# Solution key: Caroli formula for phonon transmission, and $\mathcal T=1$ for a perfect chain

## Premises and conventions

A central region $C$ with finitely many atoms joins two semi-infinite harmonic leads $L$ and $R$ of finite cross-section. Displacements are mass-weighted, $u_i=\sqrt{m_i}\,x_i$, so that

$$\ddot u=-Du ,\qquad D=D^T \text{ real, with non-negative eigenvalues.}$$

Couplings have finite range, and $D_{LR}=0$. The blocks $D_{LL}$ and $D_{RR}$ describe leads whose neighbours in $C$ are held fixed. Their modes are all extended, as are those of the whole system. Complex amplitudes mean $u(t)=\mathrm{Re}[u\,e^{-i\omega t}]$ with $\omega>0$ away from band edges. The retarded lead functions, for $\alpha=L,R$, are

$$g_\alpha=\left[(\omega+i0)^2-D_{\alpha\alpha}\right]^{-1}.$$

The transmission $\mathcal T(\omega)$ is defined by the power that reaches $R$ when each mode of lead $L$ carries a mean energy $\varepsilon(\omega)$ and $R$ sends nothing:

$$J=\int_0^\infty\frac{d\omega}{2\pi}\,\varepsilon(\omega)\,\mathcal T(\omega). \tag{1}$$

## Part 1. Eliminating the leads

At frequency $\omega$ the three block rows of $(\omega^2-D)u=0$ are

$$(\omega^2-D_{LL})u_L=D_{LC}u_C,\qquad (\omega^2-D_{RR})u_R=D_{RC}u_C,$$
$$(\omega^2-D_{CC})u_C=D_{CL}u_L+D_{CR}u_R .$$

Let $u_L^0$ be a mode of the separate left lead, so $(\omega^2-D_{LL})u_L^0=0$. The waves caused by the motion of $C$ must travel outwards, which selects the retarded functions:

$$u_L=u_L^0+g_LD_{LC}u_C,\qquad u_R=g_RD_{RC}u_C .$$

Inserting both into the central row and collecting the terms in $u_C$ gives

$$u_C=G\,D_{CL}u_L^0,\qquad G=\left[\omega^2-D_{CC}-\Sigma_L-\Sigma_R\right]^{-1},\qquad \Sigma_\alpha=D_{C\alpha}\,g_\alpha D_{\alpha C}. \tag{2}$$

Define also $\Gamma_\alpha=i(\Sigma_\alpha-\Sigma_\alpha^\dagger)$.

## Part 2. Power entering the right lead

The energy of the right lead is $E_R=\tfrac12\dot u_R^T\dot u_R+\tfrac12u_R^TD_{RR}u_R$. Its equation of motion is $\ddot u_R=-D_{RR}u_R-D_{RC}u_C$, hence

$$\dot E_R=\dot u_R^T(\ddot u_R+D_{RR}u_R)=-\dot u_R^TD_{RC}u_C .$$

The velocity amplitude is $-i\omega u_R$, and the time average of a product of two oscillating quantities is half the real part of one amplitude's conjugate times the other. Therefore

$$J=-\tfrac12\mathrm{Re}\left[i\omega\,u_R^\dagger D_{RC}u_C\right]=\tfrac{\omega}{2}\,\mathrm{Im}\left[u_R^\dagger D_{RC}u_C\right].$$

With $u_R=g_RD_{RC}u_C$ the bracket is $u_C^\dagger\Sigma_R^\dagger u_C$. Since $\Sigma_R^\dagger-\Sigma_R=i\Gamma_R$, its imaginary part is $\tfrac12u_C^\dagger\Gamma_Ru_C$, and

$$J=\frac{\omega}{4}\,u_C^\dagger\,\Gamma_R\,u_C . \tag{3}$$

## Part 3. Summing over the incident modes

Let $\phi_q$ be the real, normalised modes of $D_{LL}$, with eigenvalues $\omega_q^2$; the sum over $q$ becomes an integral for the infinite lead. A mode $a_q\phi_q$ has energy $\tfrac12\omega_q^2|a_q|^2$, so its mean energy $\varepsilon$ requires

$$\langle|a_q|^2\rangle=2\varepsilon(\omega_q)/\omega_q^2 .$$

The modes have independent random phases, so cross terms average to zero. Equations (2) and (3) then give

$$J=\sum_q\frac{\varepsilon(\omega_q)}{2\omega_q}\,\phi_q^TD_{LC}\,G^\dagger\Gamma_RG\,D_{CL}\phi_q , \tag{4}$$

with $G$ and $\Gamma_R$ taken at $\omega_q$. To turn the sum into a frequency integral, expand $g_L$ in the modes and use $\frac1{x+i0}-\frac1{x-i0}=-2\pi i\,\delta(x)$:

$$\Gamma_L=D_{CL}\,i(g_L-g_L^\dagger)D_{LC}=2\pi\sum_qD_{CL}\phi_q\phi_q^TD_{LC}\,\delta(\omega^2-\omega_q^2).$$

Insert $1=\int_0^\infty d\omega\,2\omega\,\delta(\omega^2-\omega_q^2)$ into (4). The factor $2\omega$ cancels $1/(2\omega_q)$, leaving

$$J=\int_0^\infty\frac{d\omega}{2\pi}\,\varepsilon(\omega)\,\mathrm{Tr}\left[\Gamma_LG^\dagger\Gamma_RG\right].$$

Comparison with (1) for arbitrary $\varepsilon(\omega)$ gives $\mathcal T=\mathrm{Tr}[\Gamma_LG^\dagger\Gamma_RG]$.

## Part 4. Caroli form and symmetry in $L$ and $R$

Because $D$ is real and symmetric, $g_\alpha$, $\Sigma_\alpha$ and $G$ equal their own transposes. Then $\Gamma_\alpha=-2\,\mathrm{Im}\,\Sigma_\alpha$ is real and symmetric. A trace is unchanged by transposition, so

$$\mathrm{Tr}[\Gamma_LG^\dagger\Gamma_RG]=\mathrm{Tr}[G\,\Gamma_RG^\dagger\Gamma_L],$$

and cyclic rotation yields

$$\boxed{\;\mathcal T(\omega)=\mathrm{Tr}\left[\Gamma_LG\,\Gamma_RG^\dagger\right]\;} \tag{5}$$

Exchanging $L$ and $R$ in (5) gives $\mathrm{Tr}[\Gamma_RG\Gamma_LG^\dagger]=\mathrm{Tr}[\Gamma_LG^\dagger\Gamma_RG]$, which is the same number. The transmission is therefore equal in both directions.

## Part 5. Perfect crystal

Let $L$, $C$ and $R$ be parts of one periodic crystal. Choose $\varepsilon(\omega)$ smooth and zero near $\omega=0$.

1. The displacement correlations in the separate left lead are $\sum_q\varepsilon(\omega_q)\omega_q^{-2}\phi_q\phi_q^T$, a continuous function of the bounded matrix $D_{LL}$. The velocity correlations are another such function. Each can be approximated uniformly by polynomials. Since $D$ has finite range, a polynomial of $D_{LL}$ deep inside the lead equals that of the infinite crystal. The waves arriving from there are thus uncorrelated Bloch waves, each with mean energy $\varepsilon$.
2. In a length $\ell$ the wavevectors are spaced by $2\pi/\ell$. A wave of energy $\varepsilon$ and group velocity $v=d\omega/dk>0$ brings the power $\varepsilon v/\ell$. Each right-moving branch therefore brings $\int\frac{dk}{2\pi}v\,\varepsilon=\int\frac{d\omega}{2\pi}\varepsilon$.
3. A Bloch wave solves the equations of the whole crystal, so it enters $R$ without reflection.

Comparison with (1) gives

$$\mathcal T(\omega)=M(\omega),$$

where $M(\omega)$ is the number of Bloch waves at frequency $\omega$ with positive group velocity. It counts the band crossings at $\omega$, not all the bands of the crystal.

## Part 6. The perfect chain

Equal masses $m$ are joined by equal springs $K$. With $\kappa=K/m$, the diagonal elements of $D$ are $2\kappa$ and the nearest-neighbour elements are $-\kappa$. A wave $e^{in\theta}$ obeys

$$\omega^2=2\kappa(1-\cos\theta),\qquad 0<\theta<\pi,\qquad 0<\omega<2\sqrt\kappa ,$$

so one right-moving wave exists at each such frequency, and $M=1$.

**Self-energy.** Let $g$ be the element of $g_\alpha$ on the lead atom next to $C$. Removing this atom leaves an identical lead, so elimination of the rest gives

$$g=\frac1{\omega^2-2\kappa-\kappa^2g}\quad\Longrightarrow\quad(\kappa g)^2+2\cos\theta\,(\kappa g)+1=0 .$$

The roots are $\kappa g=-e^{\pm i\theta}$. The mode expansion of a retarded function requires $\mathrm{Im}\,g<0$, which selects $\kappa g=-e^{i\theta}$. Hence, on the atom of $C$ that touches the lead,

$$\Sigma=\kappa^2g=-\kappa e^{i\theta},\qquad\Gamma=2\kappa\sin\theta .$$

**Central function.** For $N$ atoms in $C$, try

$$G_{jl}=\frac{e^{i\theta|j-l|}}{2i\kappa\sin\theta}.$$

In the infinite chain, the equation at site $j$ is $-2\kappa\cos\theta\,G_{jl}+\kappa(G_{j+1,l}+G_{j-1,l})=\delta_{jl}$. For $j\ne l$ the left side vanishes. For $j=l$ it is $2\kappa(e^{i\theta}-\cos\theta)/(2i\kappa\sin\theta)=1$. At the last atom, $\kappa G_{N+1,l}=\kappa e^{i\theta}G_{Nl}=-\Sigma G_{Nl}$, which is the self-energy term of (2); the first atom follows by reflection. The trial function is therefore $G$.

**Transmission.** $\Gamma_L$ acts on atom 1 alone and $\Gamma_R$ on atom $N$ alone, so

$$\mathcal T=\Gamma^2|G_{1N}|^2=\frac{(2\kappa\sin\theta)^2}{(2\kappa\sin\theta)^2}=1$$

for every $N$ and every frequency inside the band.

## Numerical illustration

Take a model chain of atoms with the mass of silicon, $m=$ 28.0855 amu, an assumed spring constant $K=$ 50 N/m, and $N=3$ atoms in $C$. The chosen angular frequency is $\omega=$ 3.8 × 10¹³ s$^{-1}$.

| Quantity | Value |
|---|---|
| $\kappa=K/m$ | 1.07 × 10²⁷ s$^{-2}$ |
| Band top $2\sqrt\kappa$ | 6.55 × 10¹³ s$^{-1}$ |
| $\theta$ | 1.24 rad |
| $\mathrm{Re}\,\Sigma$ | −3.50 × 10²⁶ s$^{-2}$ |
| $\mathrm{Im}\,\Sigma$ | −1.01 × 10²⁷ s$^{-2}$ |
| $\Gamma$ | 2.03 × 10²⁷ s$^{-2}$ |
| $\lvert G_{13}\rvert$ | 4.93 × 10⁻²⁸ s$^2$ |

The frequency lies inside the band. Inverting the $3\times3$ matrix in (2) and taking the trace in (5) gives

$$\mathcal T=\mathrm{Tr}[\Gamma_LG\,\Gamma_RG^\dagger]=$$ 1.00000

in agreement with the single right-moving wave of the perfect chain.

How does the transmission stay at 1 across the band when $\Gamma$ and $G$ both depend on frequency? The plot shows $\Gamma/\kappa$, $\kappa\lvert G_{13}\rvert$ and $\mathcal T=\Gamma^2\lvert G_{13}\rvert^2$ against $\omega$ for the same chain, with $m=$ 28.0855 amu, $K=$ 50 N/m and $N=3$ held fixed. Towards both band edges $\Gamma$ falls while $\lvert G_{13}\rvert$ rises in inverse proportion, so $\mathcal T$ remains flat.

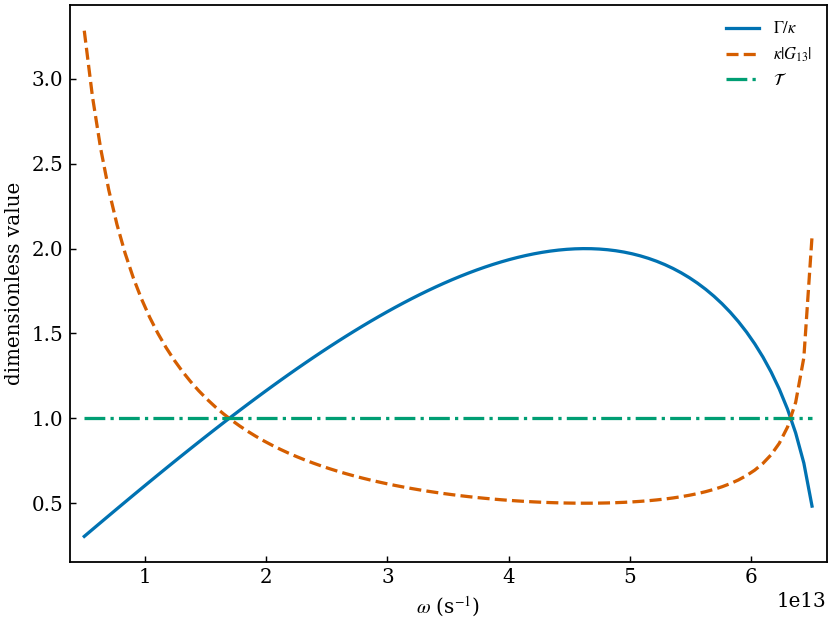

